## Question

The bottom of a trench in porous SiCOH recedes at $V=$ 100 nm/min in a CF₄–O₂ plasma. Oxygen atoms diffuse into the film and remove its carbon groups at a sharp front, which lies a distance $x$ below the surface. Treat the film as a model with these assumed parameters:

- diffusivity of O in the damaged layer, $D=$ 3 × 10⁻⁴ cm²/s
- O density just inside the surface, $n_0=$ 10¹⁴ cm⁻³
- first-order recombination coefficient, $\kappa=$ 7.5 × 10⁷ s⁻¹
- density of carbon groups, $N=$ 10²² cm⁻³
- O atoms consumed per carbon group, $m=$ 3

All densities are per volume of film, pores included. Find the steady thickness $x$. Then predict, first by reasoning and then by calculation, how it responds when one parameter is changed and the others are held:

- (a) $V$ is doubled.
- (b) $n_0$ is doubled.
- (c) $\kappa$ is quadrupled.
- (d) $D$ is doubled.
- (e) Recombination is switched off.

## Solution

### Steady thickness

Let $z$ be the depth below the receding surface. The premises are one-dimensional diffusion, uniform $D$ and $\kappa$, and immediate consumption of every O atom that reaches the front. The radical profile is quasi-steady:

$$D\,\frac{d^2n}{dz^2}=\kappa n,\qquad n(0)=n_0,\qquad n(x)=0 .$$

The motion of the surface would add a term $V\,dn/dz$. With lengths in units of $L=\sqrt{D/\kappa}$ and the equation divided by $\kappa$, its coefficient is $VL/D=$ 1.1 × 10⁻⁹, against 1 for the other two terms, so it is dropped. The solution is

$$n(z)=n_0\,\frac{\sinh[(x-z)/L]}{\sinh(x/L)},$$

and the flux into the front is

$$J(x)=-D\left.\frac{dn}{dz}\right|_{z=x}=\frac{Dn_0}{L\sinh(x/L)} .$$

Each carbon group takes $m$ atoms, so the front advances at $J/(mN)$ while the surface follows at $V$:

$$\frac{dx}{dt}=\frac{J(x)}{mN}-V .$$

Because $J$ falls as $x$ grows, a layer that is too thin thickens and one that is too thick thins. The steady state is therefore stable. Setting $dx/dt=0$ gives

$$\boxed{x=L\,\operatorname{arcsinh}\frac{Dn_0}{mNLV}}$$

Here $L=$ 20 nm and the argument of the arcsinh is 3, so $x=$ 36.4 nm.

### Prediction by reasoning

In the steady state the flux must equal $mNV$. Write $u=x/L$ for the original state. Since $\sinh$ is convex for positive argument and vanishes at zero,

$$\sinh(au)>a\sinh u\qquad(a>1,\ u>0).$$

**(a) Faster recession: thinner, but by less than half.** The front needs twice the flux, which requires a thinner layer. Halving $x$ would more than double the flux, so the new thickness lies between $x/2$ and $x$.

**(b) More oxygen: thicker, but less than doubled.** At the old thickness the flux doubles and the front runs ahead. Doubling $x$ would cut the flux by more than half, so the front stops gaining before $2x$.

**(c) Stronger recombination: thinner, but by less than half.** Quadrupling $\kappa$ halves $L$. At the old thickness, $L\sinh(x/L)$ becomes $(L/2)\sinh 2u>L\sinh u$, so the flux is too small. At $x/2$ the ratio $x/L$ is unchanged and the flux is twice the required value. The new thickness lies between these two.

**(d) Faster diffusion: thicker, by a factor between $\sqrt2$ and 2.** Now $L$ grows by $\sqrt2$. At $\sqrt2\,x$ the ratio $x/L$ is unchanged, and the flux is $\sqrt2$ times the required value. At $2x$ the flux relative to the required value is $\sqrt2\,\sinh u/\sinh(\sqrt2\,u)<1$. The balance lies between.

**(e) No recombination: thicker.** As $\kappa\to0$, $L\to\infty$ and $L\operatorname{arcsinh}(A/L)\to A$, where $A=Dn_0/(mNV)$. Hence

$$x_{\kappa=0}=\frac{Dn_0}{mNV}.$$

This exceeds the original $x$, because $A=L\sinh u>Lu=x$.

### Calculation

Insert each change into the boxed formula, and recompute $L$ in (c) and (d). For (e), use the limit.

| Change | Predicted factor | New $x$ (nm) | Calculated factor |
|---|---|---:|---:|
| (a) $V\to2V$ | between 1/2 and 1 | 23.9 | 0.657 |
| (b) $n_0\to2n_0$ | between 1 and 2 | 49.8 | 1.37 |
| (c) $\kappa\to4\kappa$ | between 1/2 and 1 | 24.9 | 0.685 |
| (d) $D\to2D$ | between $\sqrt2$ and 2 | 60.9 | 1.67 |
| (e) $\kappa\to0$ | above 1 | 60 | 1.65 |

Every calculated factor has the predicted sign and lies in the predicted range. The thicknesses are those of the model with the assumed parameters.

From the common thickness of 36.4 nm at factor 1, the curve for $D$ rises most steeply and the one for $V$ falls most steeply. Along each curve the named parameter is multiplied by the factor on the horizontal axis, while the others keep their original values. Cases (a), (b) and (d) lie at factor 2, and case (c) at factor 4.

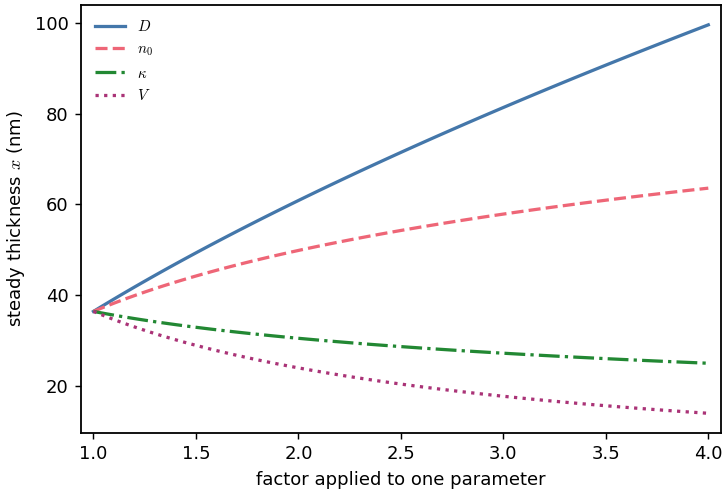

If $V$ and $n_0$ are doubled together, $n_0/V$ and $L$ stay the same, and so does $x$.